# Grain boundaries that keep their distance: the Poisson premise in the threshold spread

## The spread with independent boundaries

A polysilicon tube forms the channel of a vertical memory string. A gate of length $L$ surrounds it. The following premises define the model.

- The wall thickness $t$ is small compared with the tube radius. Each grain boundary is perpendicular to the tube axis and crosses the whole wall, so for a tube of perimeter $W$ its area is $tW$.
- Each boundary holds $Q$ trapped electrons per unit of boundary area. This number is the same for all boundaries and stays fixed during the gate sweep.
- The threshold responds to the trapped charge averaged over the gated length. Boundaries outside the gate do not count.
- The boundary positions are statistically uniform along the tube, with mean spacing $g$.

Let $q>0$ be the elementary charge and $C_{ox}$ the gate capacitance per unit area of channel wall. With $N$ boundaries under the gate, the trapped charge has magnitude $qQtWN$ and the gate capacitance is $C_{ox}WL$. Trapped electrons raise the threshold, so the shift is

$$
\Delta V=\frac{qQt}{C_{ox}L}\,N .
$$

Uniformity gives $\langle N\rangle=L/g$, where the brackets denote an average over many gates. Hence

$$
\langle\Delta V\rangle=\frac{qQt}{C_{ox}\,g},\qquad
\sigma=\frac{qQt}{C_{ox}L}\sqrt{\operatorname{Var}N}.
$$

If the boundaries form a Poisson sequence, then $\operatorname{Var}N=\langle N\rangle=L/g$, and the standard deviation becomes

$$
\sigma_P=\frac{qQt}{C_{ox}\sqrt{gL}} .
$$

The mean does not depend on $L$, while the spread grows as $L^{-1/2}$ when the gate is shortened.

## Where the Poisson premise enters

The mean shift uses the density of boundaries, $1/g$, and nothing else about their arrangement. The Poisson premise enters at the single step $\operatorname{Var}N=\langle N\rangle$. It states that a boundary at one place leaves the chance of finding another one nearby unchanged.

This independence gives grains of arbitrarily small length a finite probability density. Suppose instead that no grain is shorter than a length $d$. Two boundaries then cannot lie closer together than $d$, and their positions are correlated. To find the consequence, the variance has to be written in terms of pairs.

Let $h(s)\,ds$ be the probability of finding a boundary between $s$ and $s+ds$ beyond a given boundary. The probability of having one boundary in $dx$ and another in $dx'$ is then $h(|x-x'|)\,dx\,dx'/g$. The number of ordered pairs under the gate is $N(N-1)$, with average

$$
\langle N(N-1)\rangle=\frac1g\int_0^L\!\!\int_0^L h(|x-x'|)\,dx\,dx'
=\frac2g\int_0^L (L-s)\,h(s)\,ds .
$$

The factor $L-s$ is the length over which a pair of separation $s$ can be placed inside the gate, and the factor 2 counts both orders.

For a Poisson sequence $h=1/g$. The departure from it is measured by

$$
K(s)=1-g\,h(s).
$$

Since $\operatorname{Var}N=\langle N(N-1)\rangle+\langle N\rangle-\langle N\rangle^2$, and since $L^2=2\int_0^L(L-s)\,ds$,

$$
\operatorname{Var}N=\frac Lg\,\mathcal F,\qquad
\mathcal F=1-\frac{2}{gL}\int_0^L(L-s)\,K(s)\,ds .
$$

The spread is therefore $\sigma=\sigma_P\sqrt{\mathcal F}$. With $K=0$ the Poisson result returns. A positive $K$, which means a deficit of close pairs, lowers the spread.

## A minimum grain length

Let successive grain lengths be independent, each being the sum of $d$ and an exponentially distributed length of mean $g-d$, with $d<g$. The mean spacing remains $g$, so the mean threshold shift is unchanged. With $\lambda=1/(g-d)$, the probability density for the next boundary is

$$
p(s)=\begin{cases}0,& s<d,\\[2pt] \lambda\,e^{-\lambda(s-d)},& s>d.\end{cases}
$$

The function $h$ also contains boundaries reached after $n=2,3,\dots$ grains. The excess of $n$ grain lengths over $nd$ is a sum of $n$ exponential lengths, so

$$
h(s)=\sum_{n\ge1,\;nd<s}\frac{\lambda^n(s-nd)^{n-1}}{(n-1)!}\,e^{-\lambda(s-nd)} .
$$

### The first correction

Keep $L$ and $d$ fixed, with $L\ge d$, and expand in $1/g$. For $s<d$ there is no boundary, hence $K=1$. For $s>d$ the term with $n=1$ contributes

$$
g\lambda e^{-\lambda(s-d)}=1+O(1/g)
$$

to $gh$. The term with $n$ grains contributes at order $g^{1-n}$, which for $n\ge2$ is again at most of order $1/g$. Thus $K=O(1/g)$ outside the excluded interval. Because the integral in $\mathcal F$ already carries a factor $1/g$, this outer part first matters at second order. The first-order term comes from the excluded interval:

$$
\int_0^d(L-s)\,ds=Ld-\frac{d^2}{2},
\qquad
\mathcal F=1-\frac{d(2L-d)}{gL}+O(1/g^2).
$$

Expanding the square root gives the corrected spread,

$$
\boxed{\;\sigma=\frac{qQt}{C_{ox}\sqrt{gL}}
\left[1-\frac dg\left(1-\frac{d}{2L}\right)+O(1/g^2)\right],\qquad L\ge d.\;}
$$

The term $d/(2L)$ is an end effect. A boundary near the end of the gate excludes partners from a stretch that lies partly outside the gate, and that part of the exclusion does not change the count.

If $L\le d$, the gate holds at most one boundary. Then $N^2=N$, and

$$
\operatorname{Var}N=\frac Lg\left(1-\frac Lg\right).
$$

The first relative correction to $\sigma$ is now $-L/(2g)$. It joins the boxed result at $L=d$.

### All orders for a short gate

For $d\le L\le2d$ the higher orders can be summed. Three boundaries would need two grains with a total length of at least $2d$, so three boundaries under the gate have probability zero. With $P_n$ the probability of $n$ boundaries, $\langle N(N-1)\rangle=2P_2$. In this range the term with $n=1$ supplies all of $h$, and

$$
P_2=\frac1g\int_d^L(L-s)\lambda e^{-\lambda(s-d)}ds
=\frac1g\left[L-d-\frac{1-e^{-\lambda(L-d)}}{\lambda}\right].
$$

The mean $P_1+2P_2=L/g$ and the normalisation $P_0+P_1+P_2=1$ then fix the other two probabilities:

$$
P_1=\frac Lg-2P_2,\qquad P_0=1-\frac Lg+P_2 .
$$

The variance factor to all orders is

$$
\mathcal F=1-\frac Lg+\frac{2g}{L}P_2 .
$$

## Size of the correction in a pitch-scaled stack

Take a gate of length $L=$ 20 nm. The model has an assumed mean boundary spacing $g=$ 60 nm, an assumed minimum grain length $d=$ 10 nm and an assumed wall thickness $t=$ 8 nm. The assumed boundary charge is $Q=$ 10¹² cm$^{-2}$. The gate dielectric is treated as a planar layer with $C_{ox}=\kappa\varepsilon_0/t_{ox}$, an assumed relative permittivity $\kappa=$ 4 and an assumed thickness $t_{ox}=$ 12 nm. All voltages below belong to this model.

One boundary under the gate shifts the threshold by $qQt/(C_{ox}L)=$ 217 mV. The mean shift is 72.4 mV, and the Poisson spread is $\sigma_P=$ 125 mV. The first correction is

$$
-\frac dg\left(1-\frac d{2L}\right)=-12.5\ \%,
$$

or $-$15.7 mV. It brings the spread to 110 mV. The sum over all orders gives 109 mV.

The count probabilities show where the reduction comes from:

| Boundaries under the gate | Poisson sequence | Minimum grain length |
|:--|--:|--:|
| none | 0.717 | 0.682 |
| one | 0.239 | 0.302 |
| two or more | 0.0446 | 0.0156 |

Both columns have the same mean count, 0.333. The minimum grain length moves probability from the multiple counts and from the empty gate to the single count. Both ends of the distribution lose weight, and the variance falls.

Now shorten the gate while $g$, $d$, $t$, $Q$ and $C_{ox}$ stay fixed. The table compares the Poisson spread with the first-order and all-order results.

| $L$ (nm) | $\sigma_P$ (mV) | First correction (%) | First-order $\sigma$ (mV) | All-order $\sigma$ (mV) |
|--:|--:|--:|--:|--:|
| 20 | 125 | −12.5 | 110 | 109 |
| 15 | 145 | −11.1 | 129 | 128 |
| 10 | 177 | −8.33 | 163 | 162 |

The spread itself rises as the gate shrinks, but the relative correction becomes smaller. For $L\ge d$ the magnitude of that correction has the derivative $d^2/(2gL^2)>0$ with respect to $L$. A shorter gate has less room for pairs, so a rule about pairs has less to act on.

## A bound without a grain-length model

The value of $d$ was assumed, but the possible reduction has a limit that does not depend on it. A probability density cannot be negative, so $h\ge0$ and $K\le1$. For $L\le g$ it follows that

$$
\mathcal F\ge1-\frac{2}{gL}\int_0^L(L-s)\,ds=1-\frac Lg,
\qquad
\sigma\ge\sigma_P\sqrt{1-\frac Lg}.
$$

This bound needs statistically uniform positions, distinct boundaries and the mean spacing $g$. It does not need independent grain lengths. Equality holds when no gate contains two boundaries.

The plot below shows $\sigma/\sigma_P$ for $d\le L\le2d$, with $g=$ 60 nm and $d=$ 10 nm held fixed. The all-order result meets the lower bound at $L=d$ and lies above it for longer gates, which can hold two boundaries. The first-order result stays slightly above the all-order one over the whole range.

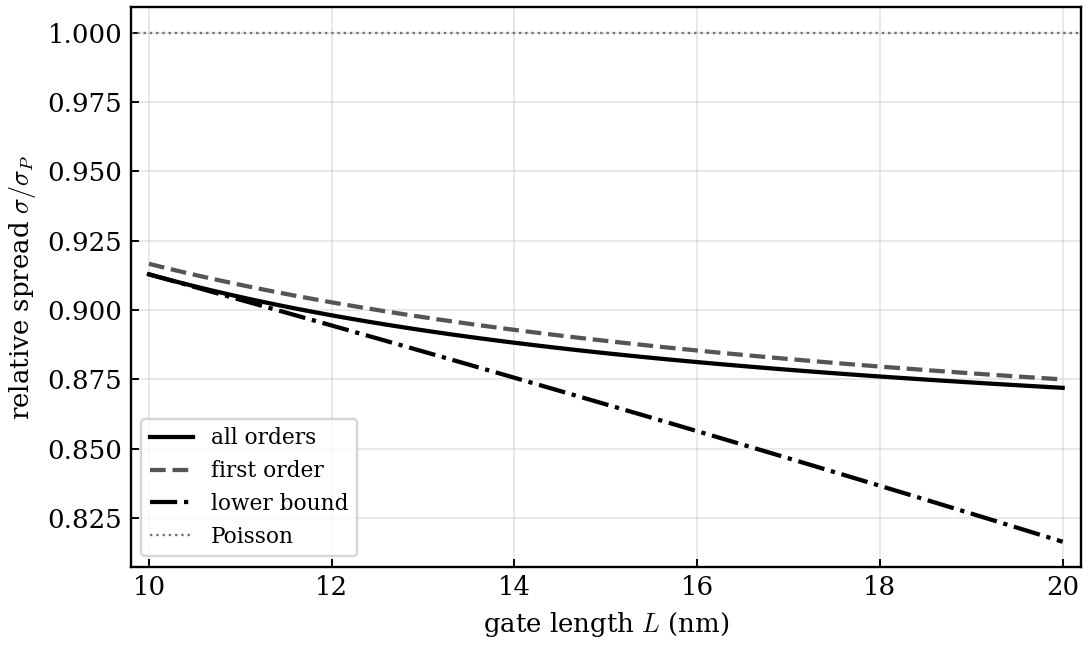

For $L=$ 20 nm and $g=$ 60 nm, the lower bound is 102 mV. Correlations between boundary positions can therefore reduce the Poisson spread by at most 18.4 %, whatever the distribution of grain lengths. The remaining spread comes from the difference between a gate with a boundary and a gate without one.